Dear colleague,

While a charged ground plane of uniform capacitance per unit area drains through one pin with a current density that is constant in time, it releases charge at the same rate from every unit of area. In a round plane of uniform sheet resistance with a central contact, the current in the sheet is therefore zero at the rim and largest at the pin, and the voltage between rim and pin is smaller than it would be if the same current entered evenly along the rim. Below I derive that voltage, and then put in numbers for a thin copper redistribution plane in a fan-out package.

\subsection*{Premises and signs}

The plane is a flat conducting sheet that fills the ring $a<r<b$, where $r$ is the distance from the centre. Its sheet resistance $R_s$ is the same everywhere and in every direction. The pin lands on the disc $r\le a$, which is an equipotential. No current crosses the rim $r=b$.

The plane faces a reference electrode held at zero potential. The capacitance per unit area between them, $c$, is uniform, and the stored charge per unit area is
\begin{equation}
\sigma(r,\theta,t)=c\,\phi(r,\theta,t),
\label{store}
\end{equation}
with $\phi$ the potential of the sheet. I count the charge stored on the ring; the landing disc contributes none. A variant that includes it follows later.

During the interval considered, the current density in the sheet and the magnetic field are constant in time. By Faraday's law the electromotive force around every closed loop in the sheet is then zero, including loops that encircle the pin. The field in the sheet is therefore $-\nabla\phi$ with a single-valued $\phi$, and Ohm's law reads
\begin{equation}
\mathbf K=-\frac{1}{R_s}\,\nabla\phi ,
\label{ohm}
\end{equation}
where $\mathbf K$ is the current per unit width.

The total current $I$ is positive when positive charge leaves the plane through the pin. The drop is $V=\phi(b)-\phi(a)$, rim minus contact. If the stored charge is negative, $I$ and $V$ both change sign and the formulas stand.

\subsection*{Why the release is uniform}

Uniform release need not be postulated separately. Since $\mathbf K$ is constant in time, equation (\ref{ohm}) makes $\nabla\phi$ constant in time, so
\begin{equation}
\nabla\left(\frac{\partial\phi}{\partial t}\right)=0 .
\end{equation}
The potential thus falls at the same rate at every point of the sheet. By equation (\ref{store}) the charge released per unit area and time,
\begin{equation}
s=-\frac{\partial\sigma}{\partial t}=-c\,\frac{\partial\phi}{\partial t},
\end{equation}
is the same at every point as well. All of it leaves through the pin, and the ring has area $\pi(b^2-a^2)$, so
\begin{equation}
s=\frac{I}{\pi\,(b^2-a^2)} .
\label{source}
\end{equation}

The potential itself has a time-dependent part that is common to the whole sheet and a fixed profile $u$:
\begin{equation}
\phi(r,\theta,t)=\phi_a(t)+u(r,\theta),\qquad u=0\ \text{at}\ r=a .
\label{split}
\end{equation}
Here $\phi_a$ is the potential of the contact. The drop depends on $u$ alone.

\subsection*{Why the profile is radial}

Conservation of charge in the sheet requires $\nabla\cdot\mathbf K=-\partial\sigma/\partial t=s$. With equation (\ref{ohm}) this becomes
\begin{equation}
\nabla^2u=-R_s\,s ,
\label{poisson}
\end{equation}
with $u=0$ at $r=a$ and $\partial u/\partial r=0$ at $r=b$.

Suppose two profiles satisfy these conditions, and let $w$ be their difference. Then $\nabla^2w=0$ in the ring, $w=0$ at the contact, and $\partial w/\partial r=0$ at the rim. Green's identity gives
\begin{equation}
\int|\nabla w|^2\,dA=\oint w\,\frac{\partial w}{\partial n}\,d\ell-\int w\,\nabla^2w\,dA=0 ,
\end{equation}
because the boundary term vanishes on both circles. Hence $w$ is constant, and since it is zero at the contact it is zero everywhere. The solution is unique. A profile that depends on $r$ alone and meets the conditions is therefore the profile, and I now construct it.

\subsection*{The current through a circle}

Let $I(r)$ be the current that crosses the circle of radius $r$ inward. It carries away the charge released between $r$ and the rim:
\begin{equation}
I(r)=\int_r^b s\,2\pi r'\,dr'=\pi s\,(b^2-r^2)=I\,\frac{b^2-r^2}{b^2-a^2}.
\label{Ir}
\end{equation}
This is zero at $r=b$ and equals $I$ at $r=a$, as the premises demand.

The inward current per unit width is $I(r)/(2\pi r)$. The inward component of equation (\ref{ohm}) is $(1/R_s)\,du/dr$, so
\begin{equation}
\frac{du}{dr}=\frac{R_s\,I(r)}{2\pi r}
=\frac{R_sI}{2\pi(b^2-a^2)}\left(\frac{b^2}{r}-r\right).
\label{slope}
\end{equation}
The slope is positive for $r<b$: the potential rises steadily from the contact to the rim, and the rim has the highest potential in the sheet.

\subsection*{The drop}

Integration of equation (\ref{slope}) from the contact outward gives
\begin{equation}
u(r)=\frac{R_sI}{2\pi(b^2-a^2)}\left[b^2\ln\frac{r}{a}-\frac{r^2-a^2}{2}\right].
\label{profile}
\end{equation}
To confirm that this solves equation (\ref{poisson}), multiply the slope by $r$, differentiate, and divide by $r$:
\begin{equation}
\frac1r\frac{d}{dr}\left(r\frac{du}{dr}\right)
=\frac{R_sI}{2\pi(b^2-a^2)}\,\frac{1}{r}\,(-2r)
=-\frac{R_sI}{\pi(b^2-a^2)}=-R_s\,s .
\end{equation}
Both boundary conditions hold by inspection. At $r=b$ the second term in the bracket of equation (\ref{profile}) is $(b^2-a^2)/2$, which cancels the denominator up to the factor $1/2$. The result is
\begin{equation}
\boxed{\,V=\frac{R_sI}{2\pi}\left[\frac{b^2}{b^2-a^2}\,\ln\frac{b}{a}-\frac12\right].}
\label{main}
\end{equation}

\subsection*{What the formula says about the layout}

Write $\beta=b/a$ and call the bracket $F(\beta)$. At fixed $R_s$ and $I$ the drop depends on the two radii through their ratio. Differentiation gives
\begin{equation}
\frac{dF}{d\beta}=\frac{\beta\,(\beta^2-1-2\ln\beta)}{(\beta^2-1)^2}.
\end{equation}
For $y>1$ one has $\ln y<y-1$. With $y=\beta^2$ this makes the numerator positive, so $F$ increases with $\beta$. At fixed rim radius and current, a wider contact lowers the drop.

If the same current entered at the rim instead, $I(r)$ would equal $I$ at every radius and the drop would be
\begin{equation}
V_{\rm rim}=\frac{R_sI}{2\pi}\ln\frac{b}{a}.
\end{equation}
The difference is
\begin{equation}
V_{\rm rim}-V=\frac{R_sI}{2\pi}\left[\frac12-\frac{a^2}{b^2-a^2}\ln\frac ba\right],
\end{equation}
which is positive by the same inequality.

Two limits check the structure. For $a/b\to0$ the difference between $F$ and $\ln(b/a)$ tends to $-1/2$. For a narrow ring, $b=a+d$ with $d/a\to0$, expansion of the logarithm gives $F\to d/(2a)$, and
\begin{equation}
V\to\frac12\,I\,\frac{R_s\,d}{2\pi a}.
\end{equation}
The last fraction is the resistance of a strip of length $d$ and width $2\pi a$. The factor $1/2$ is the average of a current that grows linearly from zero to $I$ along the strip.

Suppose now that the landing disc also stores charge with the same density, and call the total pin current $I_{\rm tot}$. The part released at $r\le a$ enters the pin without crossing the ring. The current that does cross it is $I=I_{\rm tot}(b^2-a^2)/b^2$, and equation (\ref{main}) becomes
\begin{equation}
V=\frac{R_sI_{\rm tot}}{2\pi}\left[\ln\frac ba-\frac{b^2-a^2}{2b^2}\right].
\end{equation}
Which form applies depends on which current you quote.

\subsection*{Heating needs a different average}

The ratio $V/I$ is not the resistance that sets the heat. The power dissipated in the sheet is
\begin{equation}
P=\int_a^b I(r)\,\frac{du}{dr}\,dr=\int_a^b\frac{R_s\,I(r)^2}{2\pi r}\,dr .
\end{equation}
Inserting equation (\ref{Ir}) and expanding the square, one needs
\begin{equation}
\int_a^b\frac{(b^2-r^2)^2}{r}\,dr=b^4\ln\frac ba-b^2(b^2-a^2)+\frac{b^4-a^4}{4},
\end{equation}
and division by $(b^2-a^2)^2$ yields
\begin{equation}
P=\frac{R_sI^2}{2\pi}\left[\frac{b^4}{(b^2-a^2)^2}\ln\frac ba-\frac{3b^2-a^2}{4(b^2-a^2)}\right].
\label{power}
\end{equation}
Integration by parts shows what this means. The boundary terms vanish because $I(b)=0$ and $u(a)=0$, and $-dI(r)/dr=2\pi r s$, so
\begin{equation}
P=\int_a^b u(r)\,s\,2\pi r\,dr=I\,\bar u ,
\end{equation}
where $\bar u$ is the area average of the profile. Each element of charge falls through the potential difference between its own starting point and the contact. Since $u<V$ for $r<b$, the dissipated power is smaller than $IV$.

\subsection*{If the plane is a mesh}

Let the sheet be a square mesh of pitch $p$ whose bonds each have resistance $R_b$. Take each node to release the current $s\,p^2$, and take $u$ to be smooth on the scale of $p$. Current balance at a node with neighbours $j=1,\dots,4$ is
\begin{equation}
\sum_{j=1}^{4}\frac{u_j-u_0}{R_b}=-s\,p^2 .
\end{equation}
In the Taylor expansion of the sum the first-order terms cancel in pairs, and the second-order terms add up to $p^2\,\nabla^2u/R_b$. To leading order in $p$ this is equation (\ref{poisson}) with
\begin{equation}
R_s=R_b .
\end{equation}
For a mesh fine enough to be described by this leading order, including at the edge of the contact, equation (\ref{main}) holds with the bond resistance in place of the sheet resistance.

\subsection*{A redistribution plane in numbers}

Take an unbroken round plane as a model of the thin copper layer in a fan-out package. Its thickness is 2000 nm, its rim radius 5 mm and its contact radius 0.05 mm. I assume a resistivity of 20 n$\Omega\,$m, so the numbers that follow belong to the model. Dividing resistivity by thickness gives $R_s=$ 10 m$\Omega$.

Let a constant current of 5 A leave through the pin. Equation (\ref{main}) gives a rim-to-contact drop of
\begin{equation}
V=\text{32.7 mV}.
\end{equation}
The same current fed in at the rim would give 36.6 mV. From equation (\ref{profile}), 72.5\% of the drop lies within 1 mm of the centre. The sheet dissipates 153 mW by equation (\ref{power}), compared with 163 mW for the product $IV$.

How does the potential rise between the pin and the rim, and where does uniform release make a difference? The plot shows $u(r)$ for this plane, with $R_s=$ 10 m$\Omega$, a contact radius of 0.05 mm and a pin current of 5 A, next to the profile for the same current fed in at the rim. The two curves climb steeply and almost together near the pin, but farther out the one for uniform release falls below the other and becomes level at the rim, where its current is zero.

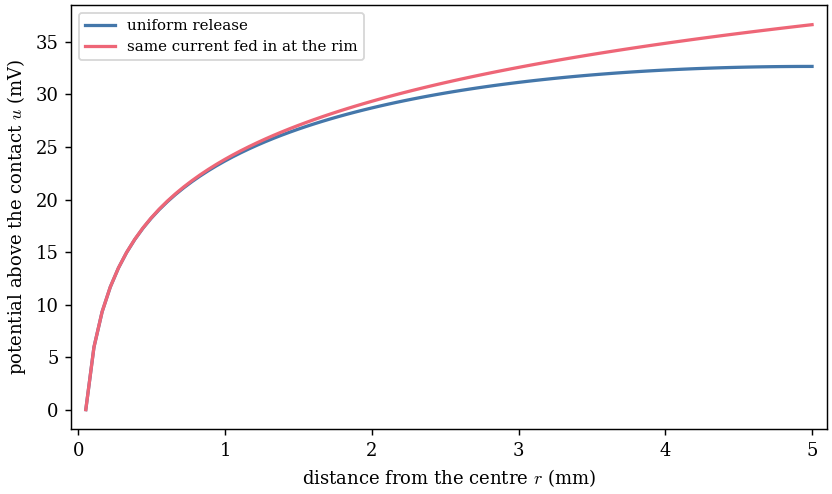

At an instant when the contact stands at 500 V above the reference electrode, equations (\ref{store}) and (\ref{split}) make the stored charge density at the rim larger than that at the contact edge by the fraction $V/\phi_a$, which is 65.3 parts per million. In this model the charge is thus stored almost uniformly while it is released uniformly, and the ground potential still differs by 32.7 mV between the rim and the pin.